## Appendix: Bond-length sensitivity of the overlap between spherical orbitals

### Model and conventions

Each Sn atom of amorphous SnO2 is represented by one normalized, nodeless, spherical orbital, an assumption of the model:

$$\phi(r)=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r}.$$

The exponent $\zeta$ is the same on every atom. For a pair of atoms at separation $R$, the overlap is $S=\int\phi_A\phi_B\,d^3r$, and $x=\zeta R$ is the scaled separation. Across the pairs, $R$ has mean $R_0$ and standard deviation $\sigma_R$. The standard deviation of $S$ is $\sigma_S$, and the relative spread is $\sigma_S/S_0$ with $S_0=S(R_0)$.

The given mean Sn–Sn separation is $R_0=$ 3.2 Å. The exponent $\zeta=$ 1.5 Å⁻¹ and the spread $\sigma_R=$ 0.1 Å are assumed parameters. The numerical results below therefore belong to the model. They give $x_0=\zeta R_0=$ 4.80.

### Wrong attempt: no angular dependence, hence no disorder

The following argument is wrong and reaches a wrong answer.

1. Both orbitals are spherical. Rotating the pair vector at fixed length leaves $S$ unchanged.
2. The derivatives of $S$ with respect to the orientation angles of the pair vector are therefore zero.
3. Since the overlap has no angular dependence, structural disorder cannot change it. Every pair has the overlap $S_0$.
4. The spread of the overlap is therefore

$$\frac{\sigma_S}{S_0}=0\qquad\text{(wrong)}.$$

### The symptom

Take two pairs with the same orientation, one shorter than the mean by $\sigma_R$ and one longer by $\sigma_R$. The closed form of $S$ derived below gives these values:

| Separation | Overlap $S$ |
|---|---|
| $R_0-\sigma_R$ | 0.123 |
| $R_0$ | 0.111 |
| $R_0+\sigma_R$ | 0.100 |

The overlap of the shorter pair is 1.23 times that of the longer pair. Step 4 requires this ratio to be 1. No angle differs between the two pairs, so the contradiction comes from length alone.

### The faulty line

Step 3 is the faulty line. Steps 1 and 2 establish that $S$ is a function of $R$ alone. They do not establish that $S$ is constant. For small changes of length $\delta R$ and of orientation angles $\delta\vartheta$ and $\delta\varphi$,

$$\delta S=\frac{\partial S}{\partial R}\,\delta R+\frac{\partial S}{\partial\vartheta}\,\delta\vartheta+\frac{\partial S}{\partial\varphi}\,\delta\varphi .$$

Spherical symmetry removes the second and third terms. The first term remains, and step 3 discards it without a reason.

### Mended derivation

**Overlap.** Let $r_A$ and $r_B$ be the distances of a point from the two nuclei. Define the prolate spheroidal coordinates

$$\mu=\frac{r_A+r_B}{R},\qquad \nu=\frac{r_A-r_B}{R},$$

with $1\le\mu<\infty$ and $-1\le\nu\le1$. The volume element is $(R^3/8)(\mu^2-\nu^2)\,d\mu\,d\nu\,d\varphi$, where $\varphi$ now denotes the azimuth about the pair axis. The product of the orbitals is $(\zeta^3/\pi)e^{-x\mu}$. Integration over the azimuth gives a factor $2\pi$, so

$$S=\frac{x^3}{4}\int_1^\infty d\mu\,e^{-x\mu}\int_{-1}^{1}d\nu\,(\mu^2-\nu^2)
=\frac{x^3}{2}\int_1^\infty d\mu\,e^{-x\mu}\left(\mu^2-\frac13\right).$$

The two remaining integrals are

$$\int_1^\infty \mu^2e^{-x\mu}\,d\mu=e^{-x}\left(\frac1x+\frac2{x^2}+\frac2{x^3}\right),\qquad
\int_1^\infty e^{-x\mu}\,d\mu=\frac{e^{-x}}{x}.$$

Their combination gives

$$S(x)=e^{-x}\left(1+x+\frac{x^2}{3}\right).$$

**Length derivative.** Differentiation gives

$$\frac{dS}{dx}=e^{-x}\left(1+\frac{2x}{3}\right)-e^{-x}\left(1+x+\frac{x^2}{3}\right)=-\frac{x(1+x)}{3}\,e^{-x}.$$

The derivative is negative for $x>0$, so a longer pair has a smaller overlap. Division by $S$ defines the dimensionless sensitivity

$$g(x)=-\frac{d\ln S}{dx}=\frac{x(1+x)}{3+3x+x^2}.$$

**Propagation of the spread.** Write $R=R_0+\sigma_R u$, where $u$ is bounded, has mean 0 and variance 1, and keeps a fixed distribution as $\sigma_R\to0$. Taylor expansion gives

$$S(R)=S_0+\left.\frac{dS}{dR}\right|_{R_0}\sigma_R u+O(\sigma_R^2).$$

The standard deviation to first order is the magnitude of the derivative times $\sigma_R$. With $dS/dR=\zeta\,dS/dx$, the result is

$$\boxed{\frac{\sigma_S}{S_0}=\zeta\sigma_R\,\frac{x_0(1+x_0)}{3+3x_0+x_0^2}}$$

No term for orientation is added, because $S$ depends on $R$ alone.

**Dependence on separation.** The derivative of the sensitivity is

$$g'(x)=\frac{3+6x+2x^2}{(3+3x+x^2)^2}>0 .$$

Thus $g$ rises from 0 at $x=0$ towards 1 as $x\to\infty$. At fixed $\zeta$ and $\sigma_R$, a larger mean separation gives a larger relative spread, which stays below $\zeta\sigma_R$ in this first-order result.

The relative spread $\sigma_S/S_0$ from the boxed formula is plotted against the mean separation $R_0$, with $\zeta=$ 1.5 Å⁻¹ and $\sigma_R=$ 0.1 Å held fixed. The curve climbs quickly at short separations and then flattens below the limit $\zeta\sigma_R=$ 15 %. At the given separation of 3.2 Å it has reached 10.3 %.

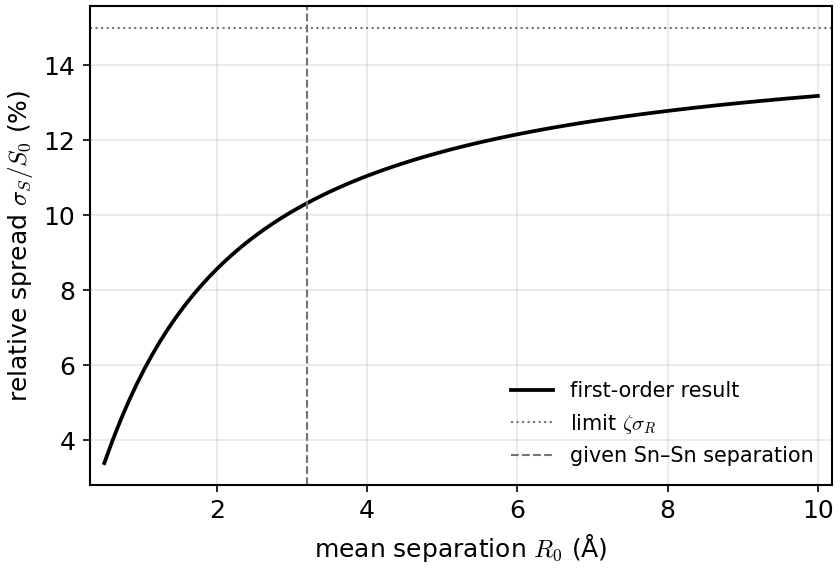

### Where a bond angle enters

The absence of an angular term refers to rotation at fixed $R$. A bridging Sn–O–Sn angle $\theta$ can change $R$ itself. If both Sn–O lengths equal a fixed $d$, then

$$R=2d\sin\frac{\theta}{2},\qquad \frac{dR}{d\theta}=d\cos\frac{\theta}{2}=\sqrt{d^2-\frac{R^2}{4}},\qquad 0<\theta<\pi .$$

To first order, an angular spread $\sigma_\theta$ in radians then produces $\sigma_R=\sqrt{d^2-R_0^2/4}\;\sigma_\theta$. For an assumed $d=$ 2.05 Å, the spread $\sigma_R$ used here corresponds to $\sigma_\theta=$ 4.47°. This contribution is already contained in $\sigma_R$. Adding a separate angular term to $\sigma_S$ would count it twice.

### Size of the error for the Sn–Sn pairs

At $x_0=$ 4.80 the sensitivity is $g(x_0)=$ 0.688, and $\zeta\sigma_R=$ 0.150. The two answers are:

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| $\sigma_S/S_0$ | 0 | 10.3 % |
| $\sigma_S$ | 0 | 0.0115 |

The wrong attempt therefore underestimates the relative spread by 10.3 percentage points. It misses the whole first-order spread.

A distribution of finite width tests the first-order formula. Let $R$ be uniformly distributed between $R_0-\sqrt3\,\sigma_R$ and $R_0+\sqrt3\,\sigma_R$, which has mean $R_0$ and standard deviation $\sigma_R$. Direct integration of $S$ and $S^2$ over this interval gives $\sigma_S/S_0=$ 10.36 %, compared with 10.33 % from the boxed formula. The overlap is independent of direction and still disordered, because the pair lengths are disordered.